\section*{Inversion formula for complete Fermi--Dirac integrals}

\subsection*{Definitions and the series for negative argument}

\textbf{Lecturer.} For a real order $j>-1$ and a real argument $\eta$, define the complete Fermi--Dirac integral by
\begin{equation}\label{eq:def}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty t^j f(t-\eta)\,dt,
\qquad f(x)=\frac{1}{e^x+1}.
\end{equation}
The condition $j>-1$ makes the integral converge at $t=0$, and the exponential decay of $f$ makes it converge at infinity. The relation we shall derive connects $F_j(\eta)$ with $F_j(-\eta)$. Its coefficients contain the Dirichlet eta function, written $h$ because the letter $\eta$ is taken:
\begin{equation}\label{eq:h}
h(\sigma)=\sum_{m=1}^\infty\frac{(-1)^{m-1}}{m^\sigma},\qquad \sigma>0.
\end{equation}
For $\sigma>1$, subtracting twice the even terms from the series of the Riemann zeta function gives $h(\sigma)=(1-2^{1-\sigma})\zeta(\sigma)$. Euler's values $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ then give $h(2)=\pi^2/12$ and $h(4)=7\pi^4/720$.

\textbf{Student.} Why should I want to connect those two values, and why should a change of sign be called an inversion?

\textbf{Lecturer.} Because a negative argument gives a convergent series. For $\eta<0$ and $t\ge0$ we have $e^{\eta-t}<1$, so $f(t-\eta)$ is the geometric series $\sum_{m\ge1}(-1)^{m-1}e^{m(\eta-t)}$. Each term is integrated with $\int_0^\infty t^je^{-mt}\,dt=\Gamma(j+1)/m^{j+1}$. The integrals of the absolute values have a finite sum, so sum and integral may be exchanged:
\begin{equation}\label{eq:series}
F_j(\eta)=\sum_{m=1}^\infty\frac{(-1)^{m-1}e^{m\eta}}{m^{j+1}}
=-\mathrm{Li}_{j+1}(-e^\eta).
\end{equation}
Here $\mathrm{Li}_\sigma(z)=\sum_{m\ge1}z^m/m^\sigma$ is the polylogarithm. Continuity of $F_j$ and Abel's theorem extend the series to $\eta=0$, where $F_j(0)=h(j+1)$.

For $\eta>0$ the series diverges. With $z=-e^\eta$, however, $f(t-\eta)=-z/(e^t-z)$, so the integral \eqref{eq:def} is analytic in $z$ away from the real half-line $z\ge1$. It therefore continues $-\mathrm{Li}_{j+1}(z)$ along the whole negative axis. Reversing the sign of $\eta$ replaces $z$ by $1/z$, and that is the inversion.

For $\eta\le0$ the terms of \eqref{eq:series} alternate in sign and decrease in size. By the Leibniz criterion, the error of a partial sum has the sign of the first omitted term and is smaller in magnitude. In particular,
\begin{equation}\label{eq:small}
0<F_j(-\eta)<e^{-\eta},\qquad \eta\ge0.
\end{equation}

\subsection*{Two parts of one integral}

\textbf{Student.} For large positive $\eta$ I would replace $f$ by a step and get $\eta^{j+1}/\Gamma(j+2)$. I see no place in that argument for $F_j(-\eta)$.

\textbf{Lecturer.} It appears when we keep the rounding of the step, which is described by
\begin{equation}\label{eq:w}
w(x)=-f'(x)=\frac{e^x}{(e^x+1)^2}=\frac{1}{4\cosh^2(x/2)}.
\end{equation}
This function is positive and even, and it is bounded by $e^{-|x|}$. Its integral over the real line is $f(-\infty)-f(\infty)=1$.

Put $s=j+1>0$ and integrate \eqref{eq:def} by parts, taking $t^s/s$ as the antiderivative of $t^j$. The boundary term vanishes at $t=0$ because $s>0$, and at infinity because $f$ decays exponentially. With $s\Gamma(s)=\Gamma(s+1)$ and the substitution $x=t-\eta$,
\begin{equation}\label{eq:plus}
F_j(\eta)=\frac{1}{\Gamma(s+1)}\int_{-\eta}^\infty(\eta+x)^s\,w(x)\,dx.
\end{equation}
Now write the same formula for $-\eta$. Its integrand is $(x-\eta)^sw(x)$, and $x$ runs from $\eta$ to infinity. Replacing $x$ by $-x$ and using the evenness of $w$ gives
\begin{equation}\label{eq:minus}
F_j(-\eta)=\frac{1}{\Gamma(s+1)}\int_{-\infty}^{-\eta}|\eta+x|^s\,w(x)\,dx.
\end{equation}
Thus $F_j(-\eta)$ covers the part of the real line that \eqref{eq:plus} leaves out.

\textbf{Student.} The ranges fit together, but the integrands do not. One contains a power and the other the power of an absolute value. If $s$ is not an integer, you have not even said what the power of a negative number means.

\textbf{Lecturer.} For $y<0$ we adopt the branch $y^s=|y|^se^{i\pi s}$, which is the ordinary power when $s$ is an integer. Since $\cos\pi s=-\cos\pi j$, its real part is $-|y|^s\cos\pi j$. The opposite branch, with $e^{-i\pi s}$, has the same real part. Define
\begin{equation}\label{eq:G}
G_j(\eta)=\frac{1}{\Gamma(s+1)}\,\mathrm{Re}\int_{-\infty}^\infty(\eta+x)^s\,w(x)\,dx
\end{equation}
and split the integral at $x=-\eta$. By \eqref{eq:plus} the upper part is $F_j(\eta)$, and by \eqref{eq:minus} the lower part is $-\cos(\pi j)F_j(-\eta)$. Hence
\begin{equation}\label{eq:master}
F_j(\eta)=\cos(\pi j)\,F_j(-\eta)+G_j(\eta)
\end{equation}
for every real $\eta$ and every $j>-1$.

\subsection*{Moments and integer order}

\textbf{Student.} So far you have given a name to the difference of two integrals. Why is $G_j$ any easier than $F_j$?

\textbf{Lecturer.} Its limits do not depend on $\eta$, so expanding the power in $x$ leads to the moments of $w$, which are constants. All moments exist because of the exponential bound, and the odd ones vanish because $w$ is even. For an even moment of order $2k$, with $k\ge1$, set $\eta=0$ and $s=2k$ in \eqref{eq:plus}. This shows that the integral over the positive half-line is $(2k)!\,F_{2k-1}(0)$, and we have already found $F_{2k-1}(0)=h(2k)$. Doubling gives
\begin{equation}\label{eq:mom}
\int_{-\infty}^\infty x^{2k}w(x)\,dx=2\,(2k)!\,h(2k).
\end{equation}

\textbf{Student.} That leaves out $k=0$, where the series \eqref{eq:h} does not converge.

\textbf{Lecturer.} The zeroth moment is the normalization of $w$, which is $1$. We define $h(0)=1/2$, so that \eqref{eq:mom} includes this case. The analytic continuation of $(1-2^{1-\sigma})\zeta(\sigma)$ gives the same value, since $\zeta(0)=-1/2$.

Now let $j$ be a nonnegative integer. Then $s$ is a positive integer, and the binomial theorem writes $(\eta+x)^s$ as a finite sum, valid for all real $x$ and $\eta$. Integrating it term by term keeps the even powers of $x$:
\begin{equation}\label{eq:binom}
G_j(\eta)=\frac{2}{\Gamma(s+1)}\sum_{k=0}^{\lfloor s/2\rfloor}\binom{s}{2k}(2k)!\,h(2k)\,\eta^{s-2k}.
\end{equation}
The factorials simplify through
\begin{equation}\label{eq:coef}
\binom{s}{2k}\frac{(2k)!}{\Gamma(s+1)}=\frac{1}{\Gamma(s+1-2k)},
\end{equation}
which also holds for the generalized binomial coefficient with noninteger $s$. Inserting the result in \eqref{eq:master}, with $\cos\pi j=(-1)^j$, gives the inversion formula for $j=0,1,2,\dots$ and all real $\eta$:
\begin{equation}\label{eq:inv}
F_j(\eta)=(-1)^jF_j(-\eta)
+2\sum_{k=0}^{\lfloor(j+1)/2\rfloor}\frac{h(2k)\,\eta^{j+1-2k}}{\Gamma(j+2-2k)}.
\end{equation}
The power $\eta^0$ is read as $1$, also at $\eta=0$. For $\eta\ne0$ the sum may be extended over all $k\ge0$, because $1/\Gamma$ vanishes at zero and at the negative integers. The first four cases are
\begin{align}
F_0(\eta)-F_0(-\eta)&=\eta,\label{eq:j0}\\
F_1(\eta)+F_1(-\eta)&=\frac{\eta^2}{2}+\frac{\pi^2}{6},\label{eq:j1}\\
F_2(\eta)-F_2(-\eta)&=\frac{\eta^3}{6}+\frac{\pi^2\eta}{6},\\
F_3(\eta)+F_3(-\eta)&=\frac{\eta^4}{24}+\frac{\pi^2\eta^2}{12}+\frac{7\pi^4}{360}.
\end{align}
For even $j$ the polynomial is the difference of the two integrals, and for odd $j$ it is their sum.

\textbf{Student.} That alternation came from a phase factor. Can you confirm it without using the branch at all?

\textbf{Lecturer.} For $j=0$ the integral \eqref{eq:def} is elementary, $F_0(\eta)=\ln(1+e^\eta)$. The ratio of $1+e^\eta$ to $1+e^{-\eta}$ is $e^\eta$, which proves \eqref{eq:j0}. Next differentiate \eqref{eq:def} under the integral sign, as the exponential bound on $w$ permits. This replaces $f(t-\eta)$ by $w(t-\eta)$, and comparison with \eqref{eq:plus} at order $j-1$ gives
\begin{equation}\label{eq:deriv}
F_j'(\eta)=F_{j-1}(\eta),\qquad j>0.
\end{equation}
The derivative of $F_1(\eta)+F_1(-\eta)$ is therefore $F_0(\eta)-F_0(-\eta)=\eta$. Its value at $\eta=0$ is $2h(2)=\pi^2/6$, so integration reproduces \eqref{eq:j1}. At each further order the chain rule supplies another minus sign to the term with argument $-\eta$, which is the alternation.

\subsection*{Noninteger order}

\textbf{Student.} The cosine and the gamma function make sense for any order. Why not use the binomial series and claim the same formula, with an infinite sum, for $j=1/2$?

\textbf{Lecturer.} Take $\eta>0$ and $s$ not an integer. The binomial series of $(\eta+x)^s$ diverges for $|x|>\eta$, and the integral \eqref{eq:G} includes that region, so termwise integration is unjustified. The terms it would produce are
\begin{equation}\label{eq:T}
T_k=\frac{2h(2k)\,\eta^{s-2k}}{\Gamma(s+1-2k)},\qquad k=0,1,2,\dots,
\end{equation}
and none of them vanishes. The recurrence of the gamma function gives their ratio,
\begin{equation}\label{eq:ratio}
\frac{T_{k+1}}{T_k}=\frac{h(2k+2)}{h(2k)}\,\frac{(s-2k)(s-2k-1)}{\eta^2}.
\end{equation}
For $k\ge1$ the Leibniz criterion gives $1-4^{-k}<h(2k)<1$, so the first factor tends to $1$ as $k\to\infty$. The second grows without bound at fixed $\eta$. The sum of the $T_k$ therefore diverges for every $\eta>0$.

\textbf{Student.} Then I cannot see what a formula containing that sum could assert.

\textbf{Lecturer.} It makes a statement about a fixed number of terms as $\eta$ grows. Define the remainder $R_r$ by
\begin{equation}\label{eq:R}
G_j(\eta)=\sum_{k=0}^{r-1}T_k+R_r,
\end{equation}
and first take an integer $r$ with $2r\ge s$. In \eqref{eq:G}, extract the factor $\eta^s$ and put $u=x/\eta$. Because $w$ is even, we may replace $\mathrm{Re}\,(1+u)^s$ by its even part,
\begin{equation}
\phi(u)=\tfrac12\,\mathrm{Re}\left[(1+u)^s+(1-u)^s\right].
\end{equation}
Subtract the Taylor polynomial of $\phi$ and divide by the next power:
\begin{equation}\label{eq:rho}
\rho_r(u)=\frac{1}{u^{2r}}\left[\phi(u)-\sum_{k=0}^{r-1}\binom{s}{2k}u^{2k}\right].
\end{equation}
The polynomial is a finite sum, so it may be integrated term by term, and by \eqref{eq:mom} and \eqref{eq:coef} it yields $T_0,\dots,T_{r-1}$. What is left is
\begin{equation}\label{eq:Rint}
R_r=\frac{\eta^{s-2r}}{\Gamma(s+1)}\int_{-\infty}^\infty x^{2r}\rho_r(x/\eta)\,w(x)\,dx.
\end{equation}

\textbf{Student.} But that integral still passes through $|u|>1$, where the Taylor series diverges.

\textbf{Lecturer.} We need a bound on $\rho_r$ there, and a bound does not require the series to converge. The function $\rho_r$ is continuous for $u\ne0$, including at $u=\pm1$, because $s>0$. As $u\to0$ it tends to $\binom{s}{2r}$ by Taylor's theorem. As $|u|\to\infty$ it stays bounded, because $|\phi(u)|\le(1+|u|)^s$ with $s\le2r$ and the polynomial has degree $2r-2$. Hence $|\rho_r(u)|\le C_r$ on the whole real line, with a constant $C_r$ that depends on $s$ and $r$ but not on $\eta$. With \eqref{eq:mom},
\begin{equation}\label{eq:bound}
|R_r|\le\frac{2\,(2r)!\,h(2r)\,C_r}{\Gamma(s+1)}\,\eta^{s-2r}.
\end{equation}
The same bound allows us to apply the dominated convergence theorem to \eqref{eq:Rint}. As $\eta\to\infty$, the factor $\rho_r(x/\eta)$ tends to $\binom{s}{2r}$ at each $x$, and therefore $R_r/T_r\to1$. This limit extends step by step to smaller $r$, because $R_r=T_r+R_{r+1}$ and $T_{r+1}/T_r\to0$ by \eqref{eq:ratio}.

The error of each partial sum is thus asymptotically equal to the first omitted term. For noninteger $j>-1$ we have proved the asymptotic expansion, in Poincar\'e's sense,
\begin{equation}\label{eq:asym}
F_j(\eta)-\cos(\pi j)\,F_j(-\eta)\sim
2\sum_{k=0}^\infty\frac{h(2k)\,\eta^{j+1-2k}}{\Gamma(j+2-2k)},
\qquad \eta\to+\infty.
\end{equation}
Its right-hand side is the Sommerfeld series. At $j=1/2$ the cosine vanishes, and the first three terms give
\begin{equation}
F_{1/2}(\eta)=\frac{4\eta^{3/2}}{3\sqrt\pi}
\left[1+\frac{\pi^2}{8\eta^2}+\frac{7\pi^4}{640\,\eta^4}+O(\eta^{-6})\right].
\end{equation}

\textbf{Student.} By \eqref{eq:small}, $F_j(-\eta)$ decays faster than any term of that series. I could replace the cosine in \eqref{eq:asym} by any other constant, and the statement would remain true.

\textbf{Lecturer.} You could, and the choice zero shows that $F_j(\eta)$ itself has the same expansion. The asymptotic series does not determine that coefficient. The cosine is fixed in the identity \eqref{eq:master}, where $G_j$ is defined by an integral. For integer $j$ the series terminates and equals $G_j$, so $(-1)^jF_j(-\eta)$ is the entire difference between $F_j(\eta)$ and its Sommerfeld polynomial. For $\eta\ge0$ that difference can be computed from the convergent series \eqref{eq:series}.

\subsection*{Net carrier density in a model of graphene}

\textbf{Student.} In a physical problem the chemical potential has one value. What would $F_j(-\eta)$ count?

\textbf{Lecturer.} In the following model, where the order is $j=1$, it counts holes. Describe a graphene sheet by independent electrons in equilibrium at temperature $T>0$, in two bands $E=\pm\hbar vq$. Here $q$ is the magnitude of the two-dimensional wave vector, and the linear law is taken to hold for all $q$. We assume a degeneracy $g=4$ for each band, for spin and valley together, and a velocity $v=10^{6}\,\mathrm{m/s}$. The densities below belong to this model.

Measure the chemical potential $\mu$ from the point where the bands meet, and put $\eta=\mu/k_BT$, with $k_B$ the Boltzmann constant. The sheet is neutral when the lower band is full and the upper band empty. A ring of width $dq$ contains $gq\,dq/2\pi$ states per unit area in each band, so the density of states is
\begin{equation}
D(E)=\frac{g\,|E|}{2\pi\hbar^2v^2}.
\end{equation}
A state at $E>0$ is occupied with probability $f(E/k_BT-\eta)$. Since $1-f(x)=f(-x)$, its mirror state at $-E$ is empty with probability $f(E/k_BT+\eta)$. Multiplying by $D(E)$ and integrating with $t=E/k_BT$ gives the electron and hole densities
\begin{equation}\label{eq:dens}
n_e=N_0F_1(\eta),\qquad n_h=N_0F_1(-\eta),\qquad
N_0=\frac{g}{2\pi}\left(\frac{k_BT}{\hbar v}\right)^2.
\end{equation}

\textbf{Student.} Then \eqref{eq:j1} makes the net density a quadratic polynomial in $\mu$.

\textbf{Lecturer.} It does not, because the order is odd, and the polynomial is the sum of the two densities:
\begin{equation}\label{eq:total}
n_e+n_h=N_0\left(\frac{\eta^2}{2}+\frac{\pi^2}{6}\right)
=\frac{g}{4\pi\hbar^2v^2}\left[\mu^2+\frac{\pi^2}{3}(k_BT)^2\right].
\end{equation}
The net density $n=n_e-n_h$ is odd in $\mu$. Its magnitude is the sum minus twice the minority density $N_0F_1(-|\eta|)$, to which the series \eqref{eq:series} applies. For every real $\eta$, therefore,
\begin{equation}\label{eq:net}
n=\mathrm{sgn}(\eta)\,N_0\left[\frac{\eta^2}{2}+\frac{\pi^2}{6}
-2\sum_{m=1}^\infty\frac{(-1)^{m-1}e^{-m|\eta|}}{m^2}\right].
\end{equation}
As $T\to0$ at fixed $\mu\ne0$, this tends to $\mathrm{sgn}(\mu)\,g\mu^2/(4\pi\hbar^2v^2)$, whose magnitude is the number of states per unit area in a disc of radius $|\mu|/\hbar v$.

\textbf{Student.} The sign function and the absolute value suggest a jump or a kink at neutrality.

\textbf{Lecturer.} At $\eta=0$ the series equals $h(2)=\pi^2/12$, so the bracket vanishes and there is no jump. For the slope, apply \eqref{eq:deriv} to \eqref{eq:dens}:
\begin{equation}\label{eq:slope}
\frac{dn}{d\mu}=\frac{N_0}{k_BT}\left[F_0(\eta)+F_0(-\eta)\right]
=\frac{2N_0}{k_BT}\ln\left(2\cosh\frac{\eta}{2}\right).
\end{equation}
This is smooth, so there is no kink. It is also at least $2N_0\ln2/k_BT$, so each net density corresponds to one chemical potential.

For $\eta>0$, call $n^{(1)}$ the value obtained by keeping the first exponential in \eqref{eq:net}. The Leibniz criterion bounds its error:
\begin{equation}\label{eq:one}
n^{(1)}=N_0\left(\frac{\eta^2}{2}+\frac{\pi^2}{6}-2e^{-\eta}\right),
\qquad 0<n-n^{(1)}<\frac{N_0}{2}\,e^{-2\eta}.
\end{equation}

\textbf{Student.} How large an error would I make by dropping the exponentials altogether and using the Sommerfeld polynomial for $n$?

\textbf{Lecturer.} Your error would be $2n_h$. Take $T=300$ K, so that $k_BT=25.85$ meV, and express all densities in units of $10^{10}\,\mathrm{cm^{-2}}$. Then $N_0=9.821$, and at neutrality $n_e=n_h=N_0\pi^2/12=8.077$. The table uses \eqref{eq:total} for the sum, \eqref{eq:series} for the holes, \eqref{eq:net} for the net density and \eqref{eq:one} for the last column.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\mu$ (meV) & $\eta$ & $n_e+n_h$ & $n_h$ & $n$ & $n^{(1)}$\\
\hline
10 & 0.387 & 16.889 & 5.788 & 5.313 & 3.548\\
25 & 0.967 & 20.746 & 3.429 & 13.889 & 13.278\\
50 & 1.934 & 34.522 & 1.371 & 31.779 & 31.683\\
100 & 3.868 & 89.626 & 0.204 & 89.217 & 89.215\\
\hline
\end{tabular}
\end{center}

At $\mu=50$ meV the value $n^{(1)}$ is too low by $0.097$, within the bound $0.103$ given by \eqref{eq:one}. The polynomial alone exceeds the net density by $0.46$ percent at $\mu=100$ meV, whereas at $\mu=10$ meV it is $3.18$ times the net density.

Compared with the net density $n$, the Sommerfeld polynomial is too high and $n^{(1)}$ is too low, as the figure shows for $\mu\ge0$ at $T=300$ K. At neutrality, where $n$ vanishes, the polynomial still counts the electrons and holes together and gives $16.15$ in the units of the table, while $n^{(1)}$ gives $-3.49$. Both approach $n$ as $\mu$ grows, but $n^{(1)}$ does so much sooner, because its error falls as $e^{-2\eta}$ and the gap $2n_h$ only as $e^{-\eta}$.

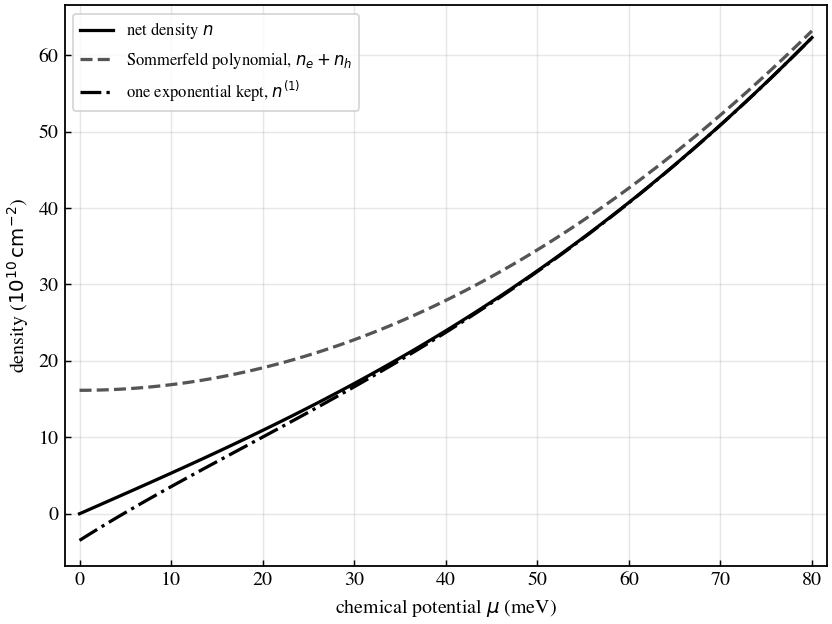

